# Slope and curvature of the Arrhenius plot for a vacancy with two charge states

## Problem

A model of the vacancy in germanium has two states, neutral ($V^0$) and doubly negative ($V^{2-}$). The vacancies are dilute, do not interact, and are in equilibrium at constant pressure between 550 °C and 900 °C. Concentrations are fractions of lattice sites, and $C^*$ is their sum over the states.

The Fermi level $E_F$ is measured from the valence-band edge and is held at an assumed 0.3 eV at every temperature. The parameters in the table are also assumed and are independent of temperature, so all numerical results belong to the model. The enthalpy $H_i^v$ refers to a Fermi level at the valence-band edge, the entropy $S_i$ includes any degeneracy, and $k$ is Boltzmann's constant.

| State | Index $i$ | Extra electrons $n_i$ | Formation enthalpy $H_i^v$ (eV) | Formation entropy $S_i/k$ |
|---|---|---|---|---|
| $V^0$ | 0 | 0 | 2.4 | 7 |
| $V^{2-}$ | 2 | 2 | 2.6 | 2.5 |

Use $b=1/kT$, with $k$ = 8.617 × 10⁻⁵ eV/K and 0 °C = 273.15 K.

**(a)** Derive the first and second derivatives of $\ln C^*$ with respect to $b$.

**(b)** Evaluate $C^*$ and both derivatives at the ends of the range and at the temperature $T_x$ where the two states are equally populated.

**(c)** Draw a straight line through the end points of the Arrhenius plot. Find the enthalpy it gives and its error midway along the $b$ axis.

**(d)** Let the Fermi level vary as $E_F(T)=E_F(T_x)-a(T-T_x)^2$, with $E_F(T_x)$ = 0.3 eV. Find the value of $a$ above which the curvature at $T_x$ changes sign.

## Solution

### Step 1. The concentration of each state

Forming state $i$ takes $n_i$ electrons from a reservoir at $E_F$. Its formation enthalpy and Gibbs energy are therefore

$$H_i=H_i^v-n_iE_F,\qquad G_i=H_i-TS_i .$$

This gives $H_0$ = 2.40 eV and $H_2$ = 2.00 eV. With the mixing entropy of a dilute solution, the vacancies add to the Gibbs energy per site the amount

$$g=\sum_i\left[C_iG_i+kT\,(C_i\ln C_i-C_i)\right].$$

Equilibrium requires $\partial g/\partial C_i=G_i+kT\ln C_i=0$, so

$$C_i=e^{S_i/k-bH_i},\qquad C^*=\sum_i C_i . \tag{1}$$

Each state taken alone gives a straight line of slope $-H_i$ when $\ln C_i$ is plotted against $b$.

> **Predict.** Is the slope of $\ln C^*$ set by the lowest enthalpy, by the plain average of the enthalpies, or by a weighted average?

### Step 2. The slope is a mean

Define the population $p_i=C_i/C^*$, so that $\sum_i p_i=1$. Let $H_f$ be the quantity that takes the value $H_i$ in state $i$, and let angle brackets denote averages with the weights $p_i$. Because $H_i$ and $S_i$ are constant, equation (1) gives $dC_i/db=-H_iC_i$. Hence

$$\frac{d\ln C^*}{db}=-\sum_i p_iH_i=-\langle H_f\rangle . \tag{2}$$

The apparent formation enthalpy, defined as minus the local slope, is the population-weighted mean.

> **Predict.** Cooling increases $b$. Which states gain population, and which way does the mean move?

### Step 3. The curvature is a variance

Differentiate $\ln p_i=\ln C_i-\ln C^*$ and use equation (2):

$$\frac{dp_i}{db}=p_i\left(\langle H_f\rangle-H_i\right).$$

States with an enthalpy below the mean gain population on cooling. The mean changes at the rate

$$\frac{d\langle H_f\rangle}{db}=\sum_i H_i\frac{dp_i}{db}=\langle H_f\rangle^2-\langle H_f^2\rangle .$$

Taking "curvature" to mean the second derivative, we obtain

$$\frac{d^2\ln C^*}{db^2}=\left\langle\left(H_f-\langle H_f\rangle\right)^2\right\rangle=\operatorname{Var}(H_f)\ge 0 . \tag{3}$$

Equations (2) and (3) answer part (a), for any number of dilute states with constant $H_i$ and $S_i$. Against $1/T=kb$, the slope is $-\langle H_f\rangle/k$ and the curvature is $\operatorname{Var}(H_f)/k^2$. A variance vanishes when all populated states share one enthalpy and is positive otherwise. The plot is straight in the first case and curved upward in the second.

> **Predict.** Which charge state dominates at the hot end, and at what population is the curvature greatest?

### Step 4. Numbers for the two states

Define $\Delta H=H_0-H_2$ = 0.40 eV and $\Delta S=S_0-S_2$ = 4.5 $k$. Equation (1) gives

$$r=\frac{C_2}{C_0}=e^{b\Delta H-\Delta S/k},\qquad p_2=\frac{r}{1+r}.$$

The enthalpies $H_0$ and $H_2$ differ from their mean by $p_2\Delta H$ and $-(1-p_2)\Delta H$. Weighting the squares by $1-p_2$ and $p_2$ gives

$$\langle H_f\rangle=H_0-p_2\,\Delta H,\qquad \operatorname{Var}(H_f)=p_2(1-p_2)\,\Delta H^2 . \tag{4}$$

The variance peaks at $p_2=1/2$, where it equals $\Delta H^2/4$. There $r=1$, so $T_x=\Delta H/\Delta S$ = 1032 K.

At the cold end, $T$ = 823.15 K and $b$ = 14.10 eV⁻¹. The calculation runs as follows:

- $C_0$ = exp(7 − 33.83) = 2.22 × 10⁻¹²
- $r$ = exp(5.639 − 4.5) = 3.12, so $p_2$ = 0.758
- $C^*=C_0(1+r)$ = 9.15 × 10⁻¹²
- $\langle H_f\rangle$ = 2.40 eV − 0.758 × 0.40 eV = 2.097 eV
- $\operatorname{Var}(H_f)$ = 0.758 × 0.242 × (0.40 eV)² = 0.0294 eV²

The same steps at the other two temperatures complete part (b).

| Temperature (°C) | $b$ (eV⁻¹) | $C^*$ | $p_2$ | Minus the slope, $\langle H_f\rangle$ (eV) | Curvature, $\operatorname{Var}(H_f)$ (eV²) |
|---|---|---|---|---|---|
| 550 | 14.10 | 9.15 × 10⁻¹² | 0.758 | 2.097 | 0.0294 |
| 758 | 11.25 | 4.12 × 10⁻⁹ | 0.500 | 2.200 | 0.0400 |
| 900 | 9.892 | 8.49 × 10⁻⁸ | 0.367 | 2.253 | 0.0372 |

The doubly negative state, with its lower enthalpy, is the majority at the cold end. The neutral state, with its higher entropy, is the majority at the hot end.

> **Predict.** Does a straight line through the two end points overestimate or underestimate $C^*$ between them?

### Step 5. The error of a straight line

Write $y(b)=\ln C^*$, and label the cold and hot ends c and h. By equation (2), the line through them gives the enthalpy

$$H_{\rm line}=\frac{y(b_h)-y(b_c)}{b_c-b_h}=\frac{1}{b_c-b_h}\int_{b_h}^{b_c}\langle H_f\rangle\,db .$$

Numerically, $H_{\rm line}$ = 9.135 / (4.206 eV⁻¹) = 2.172 eV, which lies between the two end values of $\langle H_f\rangle$.

Let $b_m=(b_c+b_h)/2$ and $w=(b_c-b_h)/2$ = 2.103 eV⁻¹. At $b_m$ the line lies above the curve by

$$\delta=\frac{y(b_c)+y(b_h)}{2}-y(b_m)=\frac12\int_{-w}^{w}(w-|u|)\,y''(b_m+u)\,du .$$

The integral form follows by integrating by parts on each half of the interval. Equations (3) and (4) give $0<y''\le\Delta H^2/4$, and the weight $w-|u|$ integrates to $w^2$. Therefore

$$0<\delta\le\frac{\Delta H^2w^2}{8}.$$

The midpoint lies at 694 °C, where equation (1) gives $C^*$ = 8.10 × 10⁻¹⁰ and the line gives 8.81 × 10⁻¹⁰. Thus $\delta$ = 0.0842, below its bound of 0.0884. The line overestimates $C^*$ by $e^\delta-1$ = 8.8 %, which completes part (c).

> **Predict.** Equation (3) was derived with a fixed Fermi level. Can a moving Fermi level bend the plot downward?

### Step 6. A Fermi level that depends on temperature

Now $\ln C_i=S_i/k-bH_i^v+n_i\,bE_F(T)$. Using $dT/db=-kT^2$, define the apparent enthalpy of each state and differentiate it:

$$\tilde H_i=-\frac{d\ln C_i}{db}=H_i^v-n_i\left(E_F-T\frac{dE_F}{dT}\right),\qquad \frac{d\tilde H_i}{db}=-n_ikT^3\frac{d^2E_F}{dT^2}.$$

Step 2 now gives the slope $-\langle\tilde H\rangle$. In Step 3 both the populations and the $\tilde H_i$ depend on $b$, so the product rule adds a term:

$$\frac{d^2\ln C^*}{db^2}=\operatorname{Var}(\tilde H)+\langle n\rangle\,kT^3\frac{d^2E_F}{dT^2}. \tag{5}$$

A Fermi level linear in $T$ leaves each $\tilde H_i$ constant, and the mean and variance rule then holds with $\tilde H_i$ in place of $H_i$. A Fermi level that is concave in $T$ makes the added term negative.

For the parabola of part (d), $dE_F/dT=0$ at $T_x$, so there $\tilde H_i=H_i$, $p_2=1/2$ and $\langle n\rangle=1$. With $d^2E_F/dT^2=-2a$, equation (5) gives the curvature $\Delta H^2/4-2akT_x^3$. It is negative when $a$ exceeds

$$a_c=\frac{\Delta H^2}{8kT_x^3}.$$

The model's values give $a_c$ = 2.11 × 10⁻⁷ eV/K². At this threshold the largest displacement of the Fermi level within the range occurs at 550 °C and is $a_c(T-T_x)^2$ = 9.2 meV. A parabolic displacement larger than this makes the Arrhenius plot curve downward at $T_x$.

Step 6 is illustrated by plotting the curvature of equation (5) between 550 °C and 900 °C for $a=0$, $a_c$ and $2a_c$, with $E_F(T_x)$ held at 0.3 eV. With a fixed Fermi level the curvature is the variance alone, positive everywhere and greatest at $T_x$, where it is 0.0400 eV². At $a=a_c$ it passes through zero at $T_x$ and is already negative on the cold side, and at $2a_c$ it stays positive only near the hot end.

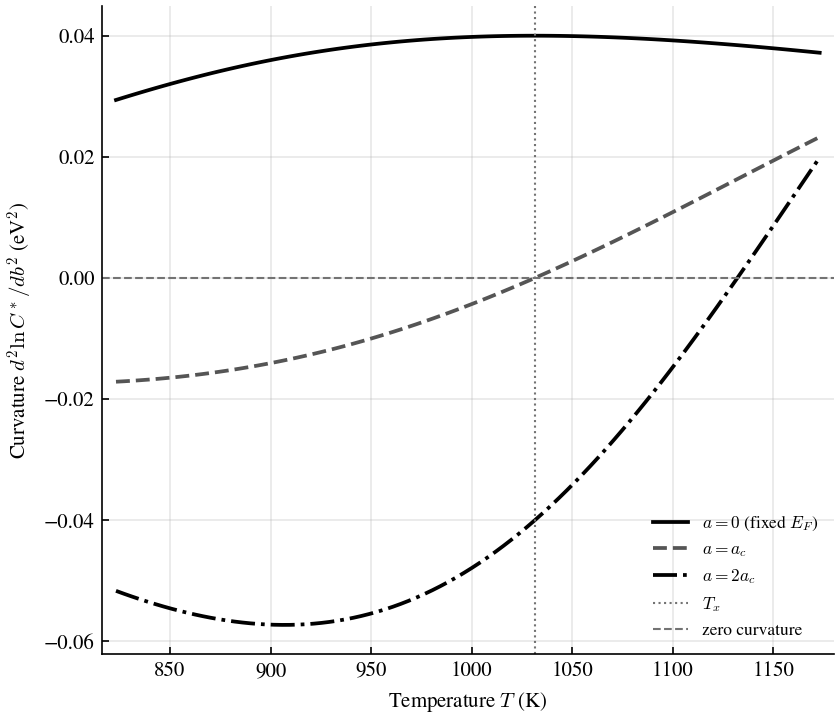

